Dear Marta,

The broadening of a photoemission line can be turned back into the phonon spectrum that caused it, at a price in noise that temperature sets. The exercise below takes a model conducting-oxide electrode film with three oxygen modes. From eleven values of the broadening we want the coupling to each mode, the elastic background and their errors.

**The data**

Let $\omega$ be the electron energy measured from the Fermi level, $\Sigma$ the retarded self-energy and $S(\omega)=-\mathrm{Im}\,\Sigma(\omega)$, half the full linewidth in energy. The readings at 50 K were made for this exercise and rounded as data are. Their errors are independent, with zero mean and a common standard deviation $\sigma$ of 0.3 meV.

| $\lvert\omega\rvert$ (meV) | $S$ (meV) |
|---|---|
| 10 | 12.2 |
| 20 | 11.9 |
| 30 | 13.5 |
| 40 | 20.3 |
| 50 | 27.0 |
| 60 | 32.2 |
| 70 | 38.3 |
| 80 | 46.6 |
| 90 | 53.9 |
| 100 | 56.0 |
| 110 | 56.1 |

The mode energies are assumed: $\Omega_1$ is 40 meV, and the next two follow at an assumed spacing $\Delta$ of 20 meV. The model is

$$\alpha^2F(\Omega)=\sum_{j=1}^{3}A_j\,\delta(\Omega-\Omega_j),$$

with unknown weights $A_j$, which are energies. A fourth unknown, $\Gamma_0$, is an elastic contribution to $S$ that does not depend on energy.

**From coupling to linewidth**

I take a normal metal with a constant density of states, phonons in equilibrium, coupling to lowest order, and an $\alpha^2F$ that depends on neither electron energy nor temperature. The phonon part of $S$ is $\hbar/2$ times the sum of the rates at which the state is emptied and filled. With the Fermi function $f$ and the Bose function $n$, the golden rule gives each mode energy $\Omega$ the factor

$$(n+1)[1-f(\omega-\Omega)]+n f(\omega-\Omega)+n[1-f(\omega+\Omega)]+(n+1)f(\omega+\Omega).$$

The products of $n$ and $f$ cancel. Since $1-f(\omega-\Omega)=f(\Omega-\omega)$,

$$S(\omega)=\Gamma_0+\pi\int_0^\infty d\Omega\,\alpha^2F(\Omega)\,[2n(\Omega)+f(\Omega+\omega)+f(\Omega-\omega)].$$

This is even in $\omega$, so occupied states can be listed by $|\omega|$.

At $T=0$ the bracket is a step at $|\omega|=\Omega$. Hence, for $\omega>0$,

$$\alpha^2F(\omega)=\frac1\pi\frac{dS}{d\omega}.$$

The Kramers–Kronig relation turns the same steps into the real part, measured from its value at $\omega=0$:

$$\mathrm{Re}\,\Sigma(\omega)=\int_0^\infty d\Omega\,\alpha^2F(\Omega)\ln\left|\frac{\Omega-\omega}{\Omega+\omega}\right|.$$

Its slope at $\omega=0$ is $-\lambda$, with $\lambda=2\int_0^\infty d\Omega\,\alpha^2F(\Omega)/\Omega=2\sum_j A_j/\Omega_j$.

**What temperature does**

Let $g=-df/d\omega$, an even function. Differentiating $S$ at finite $T$ removes $\Gamma_0$ and the Bose term:

$$\frac1\pi\frac{dS}{d\omega}=\int_0^\infty d\Omega\,\alpha^2F(\Omega)\,[g(\omega-\Omega)-g(\omega+\Omega)].$$

The right side is the convolution of $g$ with the odd extension of $\alpha^2F$, which equals $-\alpha^2F(|\Omega|)$ at negative $\Omega$. The full width of $g$ at half maximum is $4\,\mathrm{arcosh}\sqrt2\;k_BT$, or 3.53 $k_BT$. That is 15.2 meV here, less than the mode spacing.

The Fourier transform of the kernel is

$$\int_{-\infty}^{\infty}g(\omega)e^{i\omega t}\,d\omega=\frac{\pi k_BTt}{\sinh(\pi k_BTt)},$$

where $t$ is an inverse energy. Now add a ripple $a\sin(t\omega)$ to the odd extension. Convolution multiplies it by this transform, and integration over $\omega$ divides it by $t$. Apart from a constant that $\Gamma_0$ absorbs, $S$ changes by $-s\cos(t\omega)$ with

$$s=\frac{\pi^2k_BT}{\sinh(\pi k_BTt)}\,a,\qquad a=\frac{\sinh(\pi k_BTt)}{\pi^2k_BT}\,s.$$

An error ripple $s$ in the data thus returns as a false ripple $a$ in $\alpha^2F$. For $\pi k_BTt\gg1$ the factor grows as $e^{\pi k_BTt}/(2\pi^2k_BT)$. As $T\to0$ it becomes $t/\pi$, the cost of differentiation alone.

Take a ripple of period $2\Delta$, so that $t=\pi/\Delta$, and let $s=\sigma$. The false amplitude in the dimensionless $\alpha^2F$ is 0.0292 at 50 K and 0.693 at 150 K.

**Solving for the weights**

With discrete modes we can fit $S$ itself and need no numerical derivative. Number the readings $i=1,\dots,11$ and write $S_i=\sum_{j=0}^{3}K_{ij}p_j$ with $p=(\Gamma_0,A_1,A_2,A_3)$, $K_{i0}=1$ and, for $j\geq1$,

$$K_{ij}=\pi[2n(\Omega_j)+f(\Omega_j+\omega_i)+f(\Omega_j-\omega_i)].$$

Setting the gradient of $\sum_i(S_i-\sum_jK_{ij}p_j)^2$ to zero gives

$$\hat p=C K^{T}S,\qquad C=(K^{T}K)^{-1}.$$

If the data contain errors $e$, then $\hat p-p=CK^{T}e$. The errors are independent with variance $\sigma^2$, so

$$\mathrm{cov}(\hat p)=\sigma^2CK^{T}KC=\sigma^2C.$$

The standard error of $\hat p_j$ is therefore $\sigma\sqrt{C_{jj}}$. For the coupling constant, which is linear in the weights,

$$\mathrm{var}(\hat\lambda)=4\sigma^2\sum_{j,k=1}^{3}\frac{C_{jk}}{\Omega_j\Omega_k}.$$

**The answer**

| Mode energy (meV) | $A_j$ (meV) | Standard error (meV) | $2A_j/\Omega_j$ |
|---|---|---|---|
| 40 | 4.93 | 0.12 | 0.247 |
| 60 | 3.10 | 0.16 | 0.103 |
| 80 | 5.94 | 0.12 | 0.148 |

The elastic part $\Gamma_0$ is 12.1 meV, with standard error 0.18 meV. Each weight exceeds three of its standard errors.

The sum of squared residuals divided by $\sigma^2$ is 6.75. For Gaussian errors its mean is $11-4=7$ and its standard deviation $\sqrt{14}$, so the fit lies within one standard deviation of the mean.

$S$ is plotted against $|\omega|$, with the readings at 50 K and the model at $T=0$, 50 K and 150 K, all three curves with the mode energies, $\Gamma_0$ and $A_j$ held at the values found here. The three steps of height $\pi A_j$ at $T=0$ are rounded at 50 K, where the curve follows the readings, and merge into one smooth rise at 150 K.

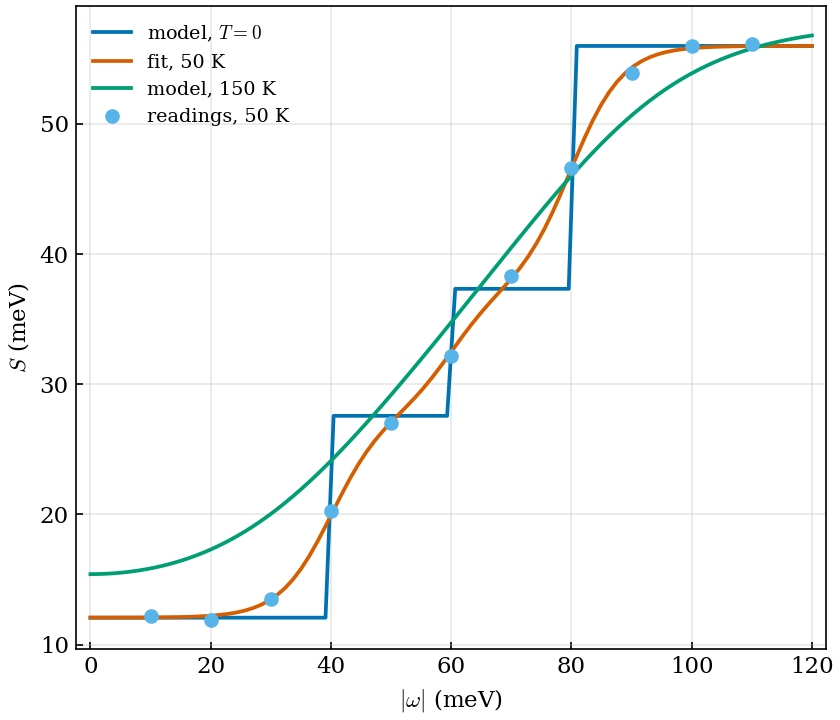

The total coupling constant $\lambda$ is 0.499, with standard error 0.0037. Errors of neighbouring weights are anticorrelated: $C_{12}$ and $C_{23}$ are negative, because intensity taken from one mode can be given to the next. This makes the error of $\lambda$ smaller than the 0.0086 that the diagonal terms alone would give.

Suppose you repeated the run at 150 K, with the same energies and the same $\sigma$. The thermal width would be 45.6 meV, more than the mode spacing, and the standard error of $A_2$ would rise from 0.16 to 0.71 meV. To keep the error at its colder value, $\sigma$ would have to fall by a factor of 4.47. With independent readings, that means averaging 20.0 times as many at each energy.

All these errors are conditional on the assumed mode energies.

Yours,
Jonas